An electron in a thin semiconductor sheet feels the electric field of polar vibrations in whatever lies beneath it. At the bottom of its band it has no energy to give away, so it can only absorb a phonon. The absorption rate is then a product: how strongly the vibrations couple to the electron, times how many phonons are present to be absorbed. Suppose you may lay the sheet directly on an oxide, or first cover the oxide with hexagonal boron nitride (hBN), thick enough that the oxide's field no longer reaches the electron. Which is better depends on the oxide.

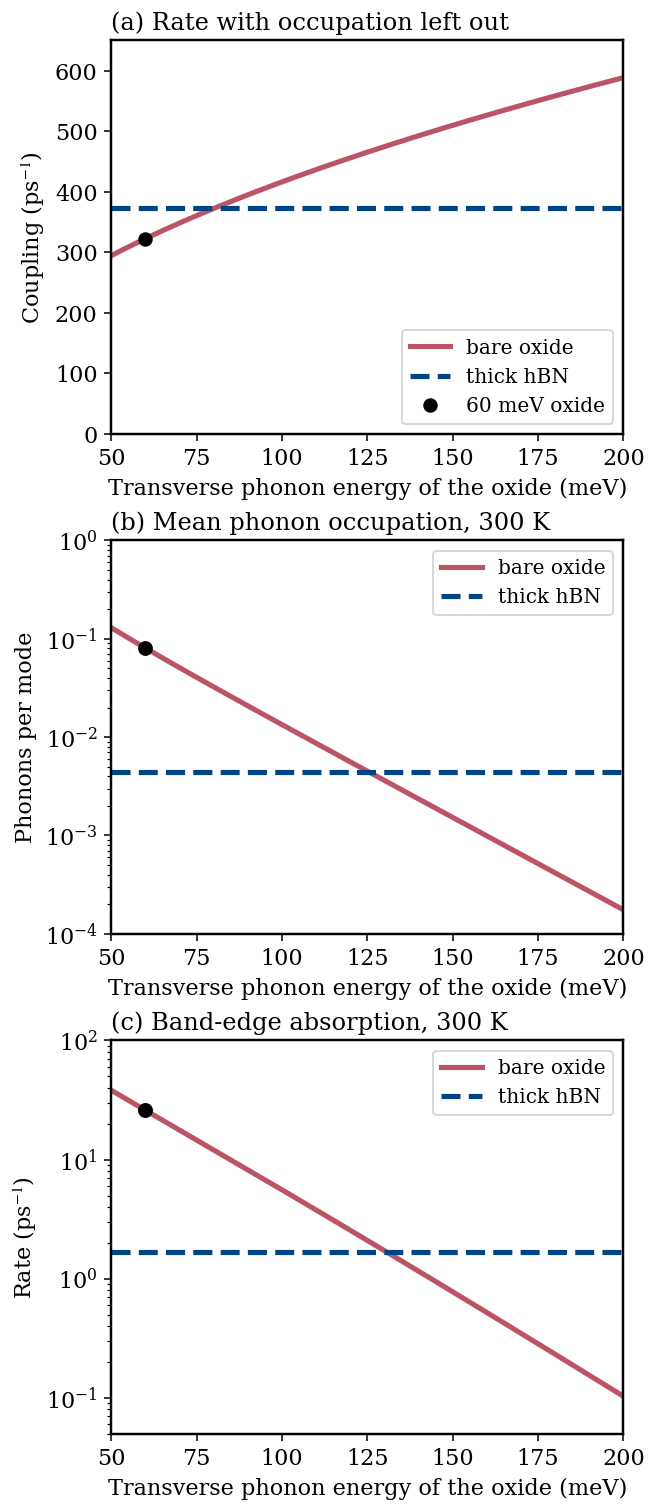

The curves come from a model with rounded material parameters. The oxide has a single polar mode, whose energy is varied while its permittivities far below and far above the mode stay fixed. The hBN has two stiff bands of modes, starting at 100 and 170 meV, and panel (b) shows their average occupation, weighted by coupling.

Start with the black dot, a soft oxide. In panel (a) it lies below the dashed line: this oxide couples more weakly than hBN, by a factor of about $320/375 \approx 0.85$. In panel (b) it lies far above the line, with about $0.08/0.0045 \approx 18$ times as many phonons per mode. The product is $0.85 \times 18 \approx 15$, and that is the gap between dot and line in panel (c). Here the hBN cover wins, although its total coupling is the larger.

Now follow the solid curves to the right. From 50 to 200 meV the oxide's coupling doubles, while its occupation falls by nearly three powers of ten. A stiff enough oxide is therefore better left bare: it couples strongly, but at 300 K its modes are almost empty.

Where does the choice change? Find the crossing in panel (b), where the occupations are equal, and go straight up to panel (a). At that energy the oxide still couples more strongly, by about $465/375 \approx 1.24$, so hBN still has the lower rate. The oxide must be somewhat stiffer to make up the difference. In panel (c) its rate drops tenfold for every 59 meV or so, and a factor of 1.24 therefore costs

$$59\ \text{meV} \times \log_{10} 1.24 \approx 5.5\ \text{meV}.$$

The crossing in panel (c) sits to the right of the one in panel (b) by just this small step. Occupation almost alone decides where the two options change places.

The comparison covers phonon absorption by dilute carriers that do not screen the field. Screening and the sheet's own polarizability would lower the absolute rates, and the highest ones are rough, because such frequent collisions blur the electron's energy by an amount comparable with $k_BT$, the thermal energy. An electron fast enough to emit phonons plays by another rule: emission carries the factor $n+1$ instead of the occupation $n$, so empty modes no longer protect it.